Cosolvent effect on the solvation free energy and the Setschenow constant

A cosolvent changes the solvation free energy of a dilute solute at a rate set by the difference between two integrals of pair correlation functions, one for solute and solvent and one for solute and cosolvent. At low cosolvent concentration this difference gives the Setschenow constant, the initial slope of the logarithmic loss of solubility. The derivation runs from number fluctuations in an open system, through the condition of constant pressure, to the solubility of a gas in a salt solution.

1. Premises and notation

Component 1 is the solvent, 2 the solute and 3 the cosolvent. A volume V holds Nᵢ particles of component i, with mean number density ρᵢ = ⟨Nᵢ⟩/V and chemical potential μᵢ per particle. P is the pressure, k is Boltzmann's constant, β = 1/(kT), and N_A is Avogadro's constant. The temperature T is constant in every differential below.

(a) The mixture is one homogeneous, isotropic fluid phase in equilibrium. The positions of its particles obey classical statistical mechanics, and the components do not react with each other.

(b) The correlation integrals Gᵢⱼ defined in section 2 have finite thermodynamic limits, and these stay finite as ρ₂ → 0.

(c) The solvent and the solute are electrically neutral. The cosolvent is a neutral molecule in sections 2 and 3, and section 4 extends the results to a fully dissociated salt.

(d) In the solute-free mixture at fixed T and P, μ₃ is a smooth function of ρ₃ with nonzero slope for ρ₃ > 0, so ρ₃ can label the composition.

The solvation free energy μ₂* is defined by

    μ₂ = μ₂* + kT ln(ρ₂Λ³/q).    (1)

Here Λ is the thermal wavelength of the solute and q is the internal partition function of an isolated solute molecule; both are constant at fixed T. The logarithmic term is the chemical potential of an ideal gas of density ρ₂. Hence μ₂* is the free energy of transferring one molecule from the ideal gas into the liquid at equal number density. This convention fixes the molar (per volume) concentration scale for everything that follows.

2. Number fluctuations and Kirkwood–Buff integrals

Let the volume V exchange all three components with a reservoir. With Q the canonical partition function, the grand partition function is

    Ξ = Σ Q(N₁, N₂, N₃, V, T) exp[β(μ₁N₁ + μ₂N₂ + μ₃N₃)],

where the sum runs over all particle numbers. A derivative with respect to μᵢ brings down a factor βNᵢ in each term, so ⟨Nᵢ⟩ = (kT/Ξ) ∂Ξ/∂μᵢ. A second derivative acts on the sum and on the factor 1/Ξ, and gives

    kT ∂⟨Nᵢ⟩/∂μⱼ = ⟨NᵢNⱼ⟩ − ⟨Nᵢ⟩⟨Nⱼ⟩,    (2)

with V and the other chemical potentials fixed.

Define the pair correlation function gᵢⱼ(r) in this open ensemble so that ρᵢρⱼgᵢⱼ(r) is the mean density of ordered pairs of distinct particles, one of kind i and one of kind j, with centres a distance r apart. Molecular orientations are averaged over. The Kirkwood–Buff integral is

    Gᵢⱼ = ∫ [gᵢⱼ(r) − 1] d³r.    (3)

It has the dimension of a volume and is symmetric, Gᵢⱼ = Gⱼᵢ. The product ρⱼGᵢⱼ is the mean excess number of j particles around an i particle, measured against a uniform fluid of density ρⱼ.

A configuration contains NᵢNⱼ ordered pairs if i ≠ j, and Nᵢ(Nᵢ − 1) if i = j. Integrating the pair density over both positions therefore gives

    Vρᵢρⱼ ∫ gᵢⱼ d³r = ⟨NᵢNⱼ⟩ − δᵢⱼ⟨Nᵢ⟩,

where δᵢⱼ is the Kronecker delta. Subtract ⟨Nᵢ⟩⟨Nⱼ⟩ = V²ρᵢρⱼ from both sides and use (3):

    ⟨NᵢNⱼ⟩ − ⟨Nᵢ⟩⟨Nⱼ⟩ = V(ρᵢδᵢⱼ + ρᵢρⱼGᵢⱼ).    (4)

Equations (2) and (4) together give kT ∂ρᵢ/∂μⱼ = ρᵢ(δᵢⱼ + ρⱼGᵢⱼ). Forming the total differential of ρᵢ and dividing by ρᵢ yields

    kT d ln ρᵢ = dμᵢ + Σⱼ ρⱼGᵢⱼ dμⱼ.    (5)

In the thermodynamic limit (5) relates intensive state functions. It therefore holds along any isothermal path within the phase, including a path at constant pressure.

3. Constant pressure and infinite dilution

At constant T the Gibbs–Duhem relation reads dP = Σⱼ ρⱼ dμⱼ. Holding P fixed ties the solvent's chemical potential to the other two:

    ρ₁ dμ₁ = −ρ₂ dμ₂ − ρ₃ dμ₃.    (6)

Use (6) to eliminate ρ₁ dμ₁ from (5), first for i = 2 and then for i = 3:

    kT d ln ρ₂ = [1 + ρ₂(G₂₂ − G₂₁)] dμ₂ + ρ₃(G₂₃ − G₂₁) dμ₃,    (7)

    kT d ln ρ₃ = ρ₂(G₂₃ − G₁₃) dμ₂ + [1 + ρ₃(G₃₃ − G₁₃)] dμ₃.    (8)

Two composition variables remain free at fixed T and P. Choose the path on which cosolvent is added while ρ₂ is held constant. The left side of (7) is then zero, and (1) gives dμ₂ = dμ₂*, so

    [1 + ρ₂(G₂₂ − G₂₁)] dμ₂* = −ρ₃(G₂₃ − G₂₁) dμ₃.

Now let ρ₂ → 0. By premise (b) the square bracket tends to 1, which leaves

    dμ₂* = −ρ₃(G₂₃ − G₂₁) dμ₃    (constant T and P, ρ₂ → 0).    (9)

The coefficient in (9) defines the preferential binding parameter

    Γ = ρ₃(G₂₃ − G₂₁) = ρ₃G₂₃ − (ρ₃/ρ₁)ρ₁G₂₁.

The first term on the right is the excess number of cosolvent particles around the solute. The second is the number that would accompany the excess of solvent if the local composition were that of the bulk. Since ∂μ₂*/∂μ₃ = −Γ, raising the chemical potential of a cosolvent that is preferentially excluded (Γ < 0) raises the solvation free energy. For one that is preferentially bound (Γ > 0), it lowers it.

The next step replaces μ₃ by the density ρ₃. By (9), dμ₂*/dμ₃ is finite, so the first term on the right of (8) vanishes with ρ₂:

    kT d ln ρ₃ = D dμ₃,    D = 1 + ρ₃(G₃₃ − G₁₃).    (10)

D is a property of the solute-free mixture, and premise (d) makes it finite and nonzero. Substituting dμ₃ = kT dρ₃/(ρ₃D) into (9) cancels the factor ρ₃ and gives the cosolvent effect on the solvation free energy:

    ∂(βμ₂*)/∂ρ₃ = (G₂₁ − G₂₃)/[1 + ρ₃(G₃₃ − G₁₃)].    (11)

The derivative is taken at constant T and P with the solute at infinite dilution. No expansion in ρ₃ was made, so (11) holds at any cosolvent density at which the premises hold, with all four integrals evaluated at that density.

4. A salt as the cosolvent

Let one formula unit of salt dissociate into ν₊ cations and ν₋ anions, with ν = ν₊ + ν₋. Take the open system to exchange whole formula units with the reservoir, so that every configuration is electrically neutral. With Nₛ formula units present, the ion numbers are N₊ = ν₊Nₛ and N₋ = ν₋Nₛ. Write μₛ for the chemical potential per formula unit, ρₛ for the number density of formula units, and c = ρₛ/N_A for the amount of salt per volume of solution.

Define component 3 as the set of all ions, regardless of sign:

    N₃ = νNₛ,    ρ₃ = νN_A c,    μ₃ = μₛ/ν.    (12)

Then μ₃N₃ = μₛNₛ, so Ξ keeps its form, and ρ₃ dμ₃ = ρₛ dμₛ, so the Gibbs–Duhem relation keeps its form. The pair counting behind (4) is unchanged if g₁₃ and g₂₃ count all ions and g₃₃ counts all pairs of distinct ions. Equations (5) to (11) therefore hold for the salt with the definitions (12). A neutral cosolvent is the case ν = 1.

For an ion species, (4) gives G₂₊ = V(⟨N₂N₊⟩ − ⟨N₂⟩⟨N₊⟩)/(⟨N₂⟩⟨N₊⟩), and likewise for G₂₋. The numbers N₊, N₋ and N₃ are fixed multiples of Nₛ, and the multiple cancels in this ratio. Hence

    G₂₊ = G₂₋ = G₂₃.    (13)

Electroneutrality thus gives cations and anions the same integral around a neutral solute, even where their pair correlation functions differ.

D can be expressed through the activity coefficient y on the molar scale, defined by βμ₃ = constant + ln(c y) with y → 1 as c → 0. For a salt this reads βμₛ = constant + ν ln(c y), so y is the mean ionic activity coefficient. Differentiating with respect to ln c and comparing with (10) gives

    1/D = 1 + d ln y/d ln c.    (14)

5. Solubility and the Setschenow constant

Bring the liquid into equilibrium with a gas in which the solute has a fixed fugacity f, so that μ₂ = kT ln(βfΛ³/q). Equating this to (1) gives the dissolved density

    ρ₂ = βf exp(−βμ₂*).

Take f small enough that μ₂* has its infinite-dilution value, which is the regime of Henry's law. Let S = ρ₂/N_A be the molar solubility at cosolvent concentration c, and S₀ its value at c = 0 for the same T, P and f. The factor βf cancels in the ratio, so ln(S₀/S) = β[μ₂*(c) − μ₂*(0)]. Integrating (11) with dρ₃ = νN_A dc gives

    ln(S₀/S) = νN_A ∫₀ᶜ [(G₂₁ − G₂₃)/D] dc′.    (15)

The limit of low concentration needs one more premise.

(e) As c → 0, G₂₁ and G₂₃ tend to finite values G₂₁⁰ and G₂₃⁰, and d ln y/d ln c tends to zero.

The condition on y is met by a neutral cosolvent whose ln y is a power series in c. It is also met by a salt that follows the Debye–Hückel limiting law, ln y = −A√c to leading order with a positive constant A. In that case (14) gives D − 1 = A√c/2 to leading order. The difference G₃₃ − G₁₃ then diverges as 1/√c, while its product with ρ₃ vanishes.

Under premise (e), D → 1 and the integrand of (15) tends to G₂₁⁰ − G₂₃⁰. To first order in c this gives Setschenow's law,

    ln(S₀/S) = Kₑc,    Kₑ = νN_A(G₂₁⁰ − G₂₃⁰).    (16)

With decimal logarithms the law reads log₁₀(S₀/S) = K₁₀c, where K₁₀ = Kₑ/ln 10. For a neutral cosolvent whose concentration is expressed as a number density, the natural-logarithm constant is G₂₁⁰ − G₂₃⁰ itself. The solute is salted out at low c if G₂₃⁰ < G₂₁⁰, and salted in if G₂₃⁰ > G₂₁⁰.

6. Illustration: a model of oxygen salted out by NaCl

Let the solvent be water, the solute O₂ and the cosolvent NaCl, so that ν = 2. Take T = 300 K and c = 0.5 mol/L. The pair correlations and the activity coefficient below are assumed, so the results belong to this model and are not measured properties of the real solution.

Assume that each solute pair correlation function is a step: zero inside an exclusion radius and 1 outside it, independent of c. The assumed radii are R₁ = 0.23 nm for water and R₃ = 0.42 nm for both ions. The common ionic radius satisfies (13), and the choice R₃ > R₁ gives the solute a shell that admits water and excludes ions. Equation (3) gives

    G₂₁ = −4πR₁³/3 = −0.0510 nm³,

    G₂₃ = −4πR₃³/3 = −0.310 nm³.

Their difference is G₂₁ − G₂₃ = 0.259 nm³, the volume of that shell. By (16),

    Kₑ = 0.312 L/mol,    K₁₀ = 0.136 L/mol.

For the activity coefficient assume

    ln y = −a x/(1 + x),    x = √(c/c₀),

with the assumed parameters a = 0.7 and c₀ = 0.4 mol/L. This has the square-root form at small c and meets premise (e). Since d/d ln c = (x/2) d/dx, equation (14) becomes

    1/D = 1 − a x/[2(1 + x)²].

Insert this into (15) with dc = 2c₀x dx. The first term gives Kₑc, and the second requires

    ∫₀ˣ z²/(1 + z)² dz = x + x/(1 + x) − 2 ln(1 + x).

The solubility of the model is therefore given by

    ln(S₀/S) = Kₑ{c − a c₀[x + x/(1 + x) − 2 ln(1 + x)]}.    (17)

At the chosen concentration, x = 1.12, the ion density is ρ₃ = 0.602 nm⁻³, and D = 1.10. The preferential binding parameter is Γ = −0.156, a deficit of ions around each oxygen molecule. Equation (17) gives ln(S₀/S) = 0.144, so the solvation free energy rises by N_A kT ln(S₀/S) = 0.358 kJ/mol and the solubility falls to S/S₀ = 0.866.

The first-order law (16) gives S/S₀ = 0.855 at the same concentration. It predicts the larger loss of solubility because D > 1 for c > 0 in this model, which keeps the slope of ln(S₀/S) below its initial value Kₑ.

The full result (17) leaves the origin along the straight line of Setschenow's law (16) and then falls steadily further below it. Both curves show ln(S₀/S) against the salt concentration for Kₑ = 0.312 L/mol, with a = 0.7 and c₀ = 0.4 mol/L in (17), and the vertical line marks c = 0.5 mol/L. Since G₂₁ and G₂₃ are independent of c in this model, the whole gap comes from the activity coefficient of the salt, through D.

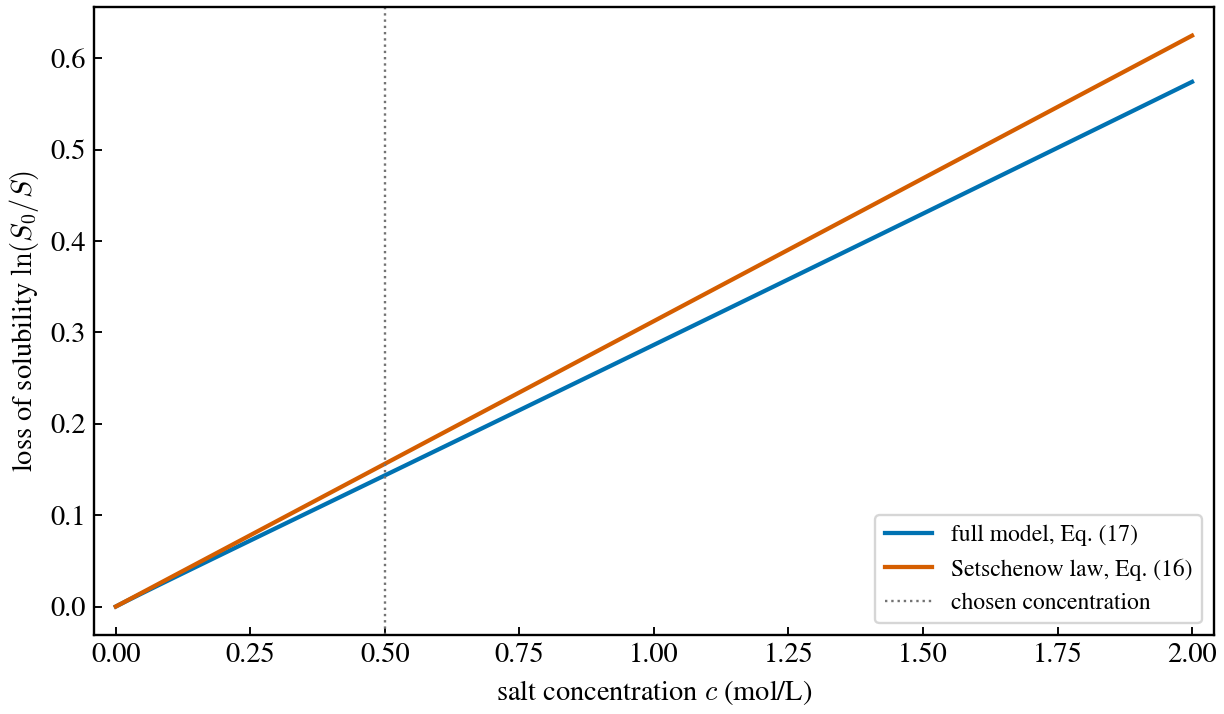

